IONISATION CORRECTION TO HENRY'S LAW FOR VAPOUR DOPING: BORON IN SILICON

Result

Let silicon be in equilibrium with boron vapour of activity a, and let every dissolved boron atom be an ionised acceptor B⁻. The boron concentration in the silicon is

C = H a / √(1 + H a/n_i).

Here n_i is the intrinsic carrier concentration at the doping temperature, and H is the Henry constant, defined as the limit of C/a for a → 0. The local exponent s = d ln C/d ln a falls from 1 for H a ≪ n_i to 1/2 for H a ≫ n_i.

Conventions and premises

The activity is a = P_B/P_ref, where P_B is the partial pressure of monatomic boron vapour and P_ref is a fixed reference pressure. The vapour is ideal. The hole and electron concentrations are p and n. The dissolved boron is dilute and substitutional, the carriers are non-degenerate, n_i does not depend on doping, the silicon is locally neutral, and boron is its sole dopant. C, p, n, n_i and H are numbers per volume. The dimensionless loading is

x = H a/n_i.

A change of P_ref to λP_ref turns a into a/λ and H into λH, so H a and x do not depend on the choice of P_ref.

PROBLEM 1. The ionised form of Henry's law

Show that C p = H a n_i.

Solution

A boron atom from the vapour takes the site of a silicon atom, which moves to a kink site on the surface. The boron atom accepts an electron from the valence band and leaves a hole:

B(vapour) + Si(site) ⇌ B⁻(site) + h⁺ + Si(kink).

Let φ be the electrostatic potential in the silicon, e the elementary charge, k the Boltzmann constant, T the temperature and c₀ an arbitrary unit of concentration. The chemical potentials that depend on composition are

μ(B vapour) = μ₀ + kT ln a,
μ(B⁻) = μ₁ + kT ln(C/c₀) − eφ,
μ(h⁺) = μ₂ + kT ln(p/c₀) + eφ.

The transfer of the silicon atom from its site to the kink adds a constant μ₃ at fixed temperature, because the boron is dilute. Equilibrium requires equal sums on both sides:

μ₀ + kT ln a = μ₁ + μ₂ + μ₃ + kT ln(C p/c₀²).

The potential φ has cancelled, since B⁻ and h⁺ together are neutral. Hence

C p = K a, with K = c₀² exp[(μ₀ − μ₁ − μ₂ − μ₃)/kT].

It remains to express K by H. Neutrality reads p = n + C, and carrier equilibrium reads n p = n_i². Since C ≥ 0, p ≥ n, and therefore p ≥ n_i. It follows that C = K a/p ≤ K a/n_i, so C → 0 as a → 0. Then p → n_i, and

H = lim C/a = lim K/p = K/n_i.

Thus K = H n_i and C p = H a n_i. A larger hole concentration lowers the amount of boron that a given vapour activity sustains.

PROBLEM 2. Hole concentration and boron concentration

Find p and C as functions of a.

Solution

Three equations hold together:

C p = H a n_i (mass action for boron),
n p = n_i² (mass action for carriers),
p = n + C (neutrality).

Multiply the third by p and insert the first two:

p² = n_i² + H a n_i.

The positive root is

p = n_i √(1 + x).

Division of the first equation by p gives

C = H a n_i/p = H a/√(1 + x),

which is the stated result. The electron concentration is n = n_i/√(1 + x). As a check,

p − n = n_i [(1 + x) − 1]/√(1 + x) = n_i x/√(1 + x) = C.

For a donor that is fully ionised with a single positive charge, n and p exchange their roles in all three equations. The formula for C is then the same, with the donor's own H.

The hole concentration also fixes the Fermi level E_F. With E_i the Fermi level of intrinsic silicon at the same temperature, non-degenerate statistics give p = n_i exp[(E_i − E_F)/kT], so

E_i − E_F = (kT/2) ln(1 + x).

PROBLEM 3. The two limiting laws

Find the behaviour of C at small and at large x, and show that each limiting law is an upper bound.

Solution

In units of n_i the result is C/n_i = x/√(1 + x).

Small x. Expansion of the root gives

C = H a [1 − x/2 + …].

The leading term is Henry's law, C = H a. The first correction is negative, and its relative size is x/2.

Large x. Take √x out of the root:

C = √(H a n_i) / √(1 + 1/x).

For x → ∞ this becomes the square-root law C = √(H a n_i). In this limit p/C → 1: each acceptor supplies a hole, and C p = H a n_i turns into C² = H a n_i.

Bounds. For every x > 0 both √(1 + x) and √(1 + 1/x) exceed 1. Therefore C < H a and C < √(H a n_i).

The two limiting laws cross where H a = √(H a n_i), that is, at x = 1. There both give n_i, while the full result gives C = n_i/√2.

The full result follows Henry's law at small x, bends over around x = 1 and approaches the square-root law at large x, staying below both throughout. Plotted on logarithmic axes is C/n_i against the loading x, so the curves hold for any values of n_i and H.

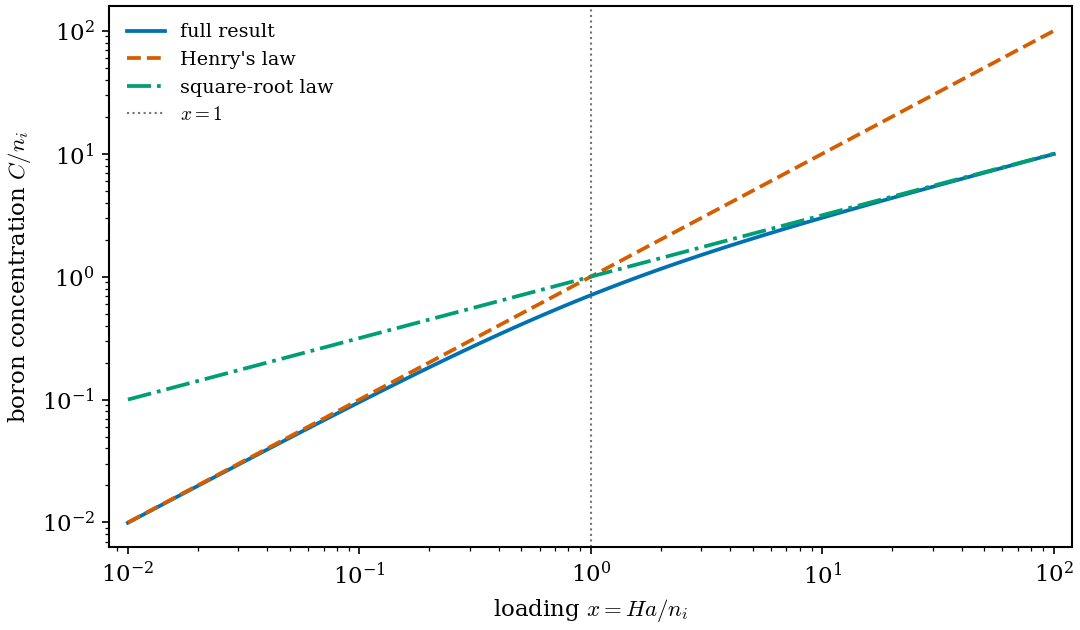

PROBLEM 4. The local exponent

Find s = d ln C/d ln a and show how it passes from 1 to 1/2.

Solution

Take the logarithm of the result:

ln C = ln(H a) − (1/2) ln(1 + x).

Since x is proportional to a, d ln x = d ln a, and

s = 1 − x/[2(1 + x)] = (2 + x)/[2(1 + x)].

The limits are s → 1 for x → 0 and s → 1/2 for x → ∞. The derivative

ds/dx = −1/[2(1 + x)²]

is negative, so s falls steadily between these limits. At x = 1 it equals 3/4.

The exponent can also be written with the carrier concentrations. From Problem 2, n/p = 1/(1 + x), hence

s = (1/2)(1 + n/p).

In intrinsic silicon n = p and s = 1. When holes far outnumber electrons, n/p → 0 and s → 1/2.

The change is symmetric about x = 1 on a logarithmic scale. Replacing x by 1/x gives s(1/x) = (2x + 1)/[2(x + 1)], so

s(x) + s(1/x) = 3/2.

The mean exponent between activities that correspond to 1/x and x is therefore 3/4.

PROBLEM 5. The activity needed for a target concentration

A boron concentration C is required. Find the activity that gives it, and find what results if the activity is chosen by Henry's law instead.

Solution

Insert n = n_i²/p into neutrality and multiply by p:

p² − C p − n_i² = 0.

The positive root is

p = C/2 + √(C²/4 + n_i²).

The law of Problem 1 then gives the required activity:

a = C p/(H n_i) = (C/H) [C/(2n_i) + √(1 + C²/(4n_i²))].

The bracket equals p/n_i. It is the factor by which the activity must exceed the Henry value C/H.

If the activity is set to C/H, the loading is x = C/n_i. The concentration obtained is

C_obtained = C/√(1 + C/n_i),

which lies below the target.

PROBLEM 6. From source gas to boron activity

A source molecule M contains ν boron atoms. It is in equilibrium with boron vapour at the silicon surface, and the partial pressures of all other species in the reaction are held fixed. Find the exponent of C in the partial pressure P_M, and find the change of C when P_M is multiplied by a factor f.

Solution

One molecule M yields ν boron atoms, so mass action in the ideal gas reads

a^ν = K_M P_M.

The constant K_M contains the temperature and the fixed pressures. Two cases are:

BX₃ + (3/2) H₂ ⇌ B + 3 HX, with ν = 1, for a trihalide (X is a halogen) carried from a liquid bubbler;
B₂H₆ ⇌ 2 B + 3 H₂, with ν = 2, for diborane gas.

Since ln a = (1/ν) ln P_M + constant,

d ln C/d ln P_M = s/ν.

For the trihalide the exponent runs from 1 to 1/2. For diborane it runs from 1/2 to 1/4.

For a finite change, a is multiplied by g = f^(1/ν), and x is multiplied by the same g. The result of Problem 2 at both activities gives

C_new/C_old = g √[(1 + x)/(1 + g x)],

with x taken before the change.

PROBLEM 7. Boron in silicon at 1000 °C

A model of boron-doped silicon at 1000 °C has the assumed intrinsic concentration n_i = 10¹⁹ cm⁻³ and the assumed Henry constant H = 10²¹ cm⁻³. All premises stated at the start apply.

(a) Find p, C and s at the activities 0.001, 0.01 and 0.1.
(b) Find the Fermi-level shift at the highest activity.
(c) Find the activity for a target of 2 × 10¹⁹ cm⁻³.
(d) At the highest activity of part (a), the partial pressure of the source molecule is multiplied by 1.1. Compare a trihalide source with a diborane source.

Solution

(a) The loading is x = H a/n_i. Problems 2 and 4 give:

Activity a = 0.001
x = 0.100
p = 1.05 × 10¹⁹ cm⁻³
C = 9.53 × 10¹⁷ cm⁻³
s = 0.955

Activity a = 0.01
x = 1
p = 1.41 × 10¹⁹ cm⁻³
C = 7.07 × 10¹⁸ cm⁻³
s = 0.750

Activity a = 0.1
x = 10
p = 3.32 × 10¹⁹ cm⁻³
C = 3.02 × 10¹⁹ cm⁻³
s = 0.545

At the highest activity Henry's law without correction would give H a = 1.00 × 10²⁰ cm⁻³, which is 3.32 times the corrected concentration. The electron concentration there is n = n_i²/p = 3.02 × 10¹⁸ cm⁻³, and p − n reproduces C.

From the lowest to the highest activity, a grows by a factor of 100 and C by a factor of 31.6. The mean exponent is the ratio of the logarithms of these factors, 0.750. This agrees with the value 3/4 from Problem 4, because the two end loadings are reciprocals of each other.

(b) The zero of the Celsius scale lies at 273.15 K, so the absolute temperature is T = 1273.15 K. The Fermi level lies below its intrinsic position by

E_i − E_F = (kT/2) ln(1 + x) = 132 meV.

(c) For the target concentration, Problem 5 gives p = 2.41 × 10¹⁹ cm⁻³ and the activity

a = C p/(H n_i) = 0.0483.

Henry's law would suggest a = C/H = 0.0200. Used in the model, that activity gives 1.15 × 10¹⁹ cm⁻³ instead of the target.

(d) For the trihalide, ν = 1 and g = f. The boron concentration rises by 5.32 %. For diborane, ν = 2 and g = √f, and the rise is 2.63 %. At the lowest activity of part (a) the same change of the trihalide pressure raises C by 9.50 %. The holes thus reduce the response of the boron concentration to a change in the source.

These values belong to the model with the assumed n_i and H. For other values of the two parameters, the same formulas give C at any activity for which the premises hold.